# Porous indium oxide film for silane: what shifts the response?

## Model

**Setting.** Model indium oxide film at 250 °C. Silane at the outer face: $c_s=$ 5 ppm, where $c$ is partial pressure over the fixed ambient pressure.

**Premises**

- Straight cylindrical pores of radius $r$ run through the thickness $L$ and end at a sealed substrate.
- Transport is Knudsen diffusion with diffuse wall reflection in long pores: $D=\tfrac23 r\bar v$, $\bar v=\sqrt{8k_BT/(\pi M)}$, with $M$ the mass of one molecule.
- Pore walls consume silane at the rate $k_s$ times its number density, per unit wall area. Wall area per pore volume is $2/r$, so $k=2k_s/r$.
- $c$ is uniform over each pore cross-section; temperature is uniform; the state is steady.
- Local conductivity is $\sigma_0(1+ac)$, with $\sigma_0$ uniform and $a>0$. Current flows along the film, and the electrodes contact all layers in parallel.

**Profile.** With $x$ measured from the outer face,

$$D\,c''=k\,c,\qquad c(0)=c_s,\qquad c'(L)=0,$$

$$c(x)=c_s\,\frac{\cosh[m(1-x/L)]}{\cosh m},\qquad m=L\sqrt{k/D}=\frac{L}{r}\sqrt{\frac{3k_s}{\bar v}}.$$

**Response.** Parallel conductances add, so the layer average counts:

$$S\equiv\frac{R_\text{air}}{R_\text{gas}}=\frac1L\int_0^L(1+ac)\,dx=1+a\,c_s\,\frac{\tanh m}{m}.$$

**Monotonicity.** Since $\sinh 2m>2m$ for $m>0$,

$$\frac{d}{dm}\frac{\tanh m}{m}=\frac{2m-\sinh 2m}{2m^2\cosh^2 m}<0.$$

Larger $m$ means a smaller response at fixed $a c_s$.

## Question

Start from these assumed parameters: $L=$ 300 nm, $r=$ 2 nm, $k_s=$ 0.03 m/s at 250 °C, $a=$ 0.8 ppm⁻¹. Change one condition at a time, holding $a$ and all other independent parameters fixed:

- **A.** Thickness $L$ doubled.
- **B.** Pore radius $r$ doubled.
- **C.** Silane concentration $c_s$ doubled.
- **D.** Film temperature raised to 300 °C, with $k_s\propto e^{-E_a/k_BT}$ and an assumed $E_a=$ 0.5 eV.

Predict the sign and size of the change in the excess response $S-1$.

## Reasoning first

**A: down, by less than half.** The added depth holds gas at a lower concentration than the layers above it. It adds as much air conductance as the original film, but less gas-induced conductance. The average falls. The total gas-induced conductance still grows, as $\tanh m$, so $S-1$ keeps more than half its value.

**B: up, by less than a factor of 2.** Doubling $r$ doubles $D$ and halves the wall area per pore volume, hence halves $k$. Both help penetration, and $m$ halves. In $\tanh m/m$ the denominator halves while the numerator falls, so the gain stays below 2.

**C: up, by a factor of 2.** The balance is linear, so $m$ does not contain $c_s$. The profile keeps its shape and doubles in height. The ratio $S$ itself becomes $2S-1$, which is less than $2S$.

**D: down.** Reaction and diffusion both speed up, with opposite effects on $m$:

$$\frac{d\ln m}{d\ln T}=\frac12\left(\frac{E_a}{k_BT}-\frac12\right).$$

This is positive for $E_a>k_BT/2$, which holds over the whole temperature step here. Reaction wins, $m$ rises to $m'$, and $S-1$ falls. Because $\tanh m'>\tanh m$, the remaining fraction lies between $m/m'$ and 1.

## Calculation

Silane mass $M=$ 32.12 amu gives $\bar v=$ 587 m/s, $D=$ 7.83 × 10⁻⁷ m²/s and $k=$ 3.00 × 10⁷ s⁻¹. Hence $m=$ 1.86 and $S=$ 3.05.

Let $f$ be the new $S-1$ divided by the old one. The double-argument formula for $\tanh$ gives

$$f_A=\frac{\tanh 2m}{2\tanh m}=\frac1{1+\tanh^2 m},$$

$$f_B=\frac{2\tanh(m/2)}{\tanh m}=1+\tanh^2\frac m2.$$

For the other two changes,

$$f_C=2,\qquad f_D=\frac{m}{m'}\,\frac{\tanh m'}{\tanh m}.$$

| Case | $m$ after change | $f$ | $S$ after change |
|---|---|---|---|
| Start | 1.86 | 1 | 3.05 |
| A: $L$ doubled | 3.71 | 0.524 | 2.08 |
| B: $r$ doubled | 0.928 | 1.53 | 4.14 |
| C: $c_s$ doubled | 1.86 | 2 | 5.10 |
| D: 300 °C | 2.94 | 0.659 | 2.35 |

For D the lower bound is $m/m'=$ 0.631; the computed $f_D$ lies above it and below 1, as predicted.

The excess response divided by $a c_s$ is plotted against $m$, with the cases marked at the $m$ values in the table. From the starting point, B moves up the curve, while D and A move down it, A the farthest. C stays at the starting point because its doubled $S-1$ is divided by a doubled $c_s$.

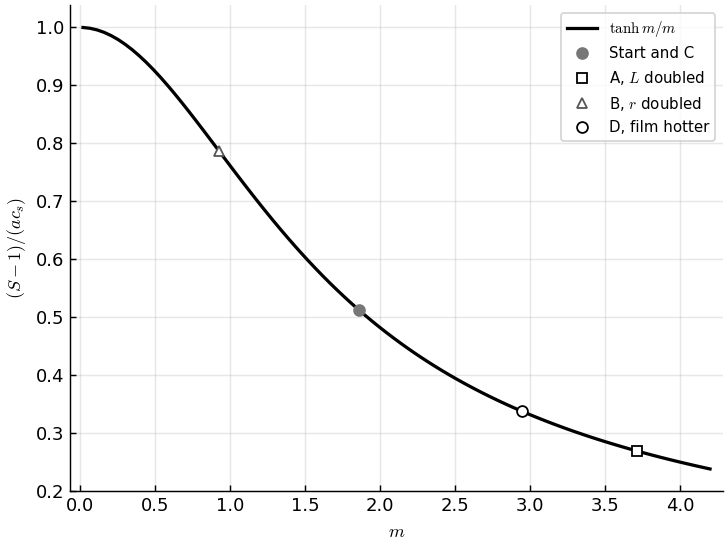

## Consequences

**Alarm point.** Set an interlock to trip at the starting value $S=$ 3.05, reached at 5 ppm. After a change with factor $f$ at fixed $c_s$, the same $S$ requires $c_s/f$:

- A: trip at 9.54 ppm.
- B: trip at 3.26 ppm.
- D: trip at 7.59 ppm.

With the trip value left unchanged, A and D delay the alarm to a higher concentration; B brings it to a lower one.

**Compensation.** $L$ and $r$ enter $m$ as the ratio $L/r$. Doubling both leaves $m$, $S$ and the trip concentration unchanged.

These numbers belong to the model film with its assumed parameters.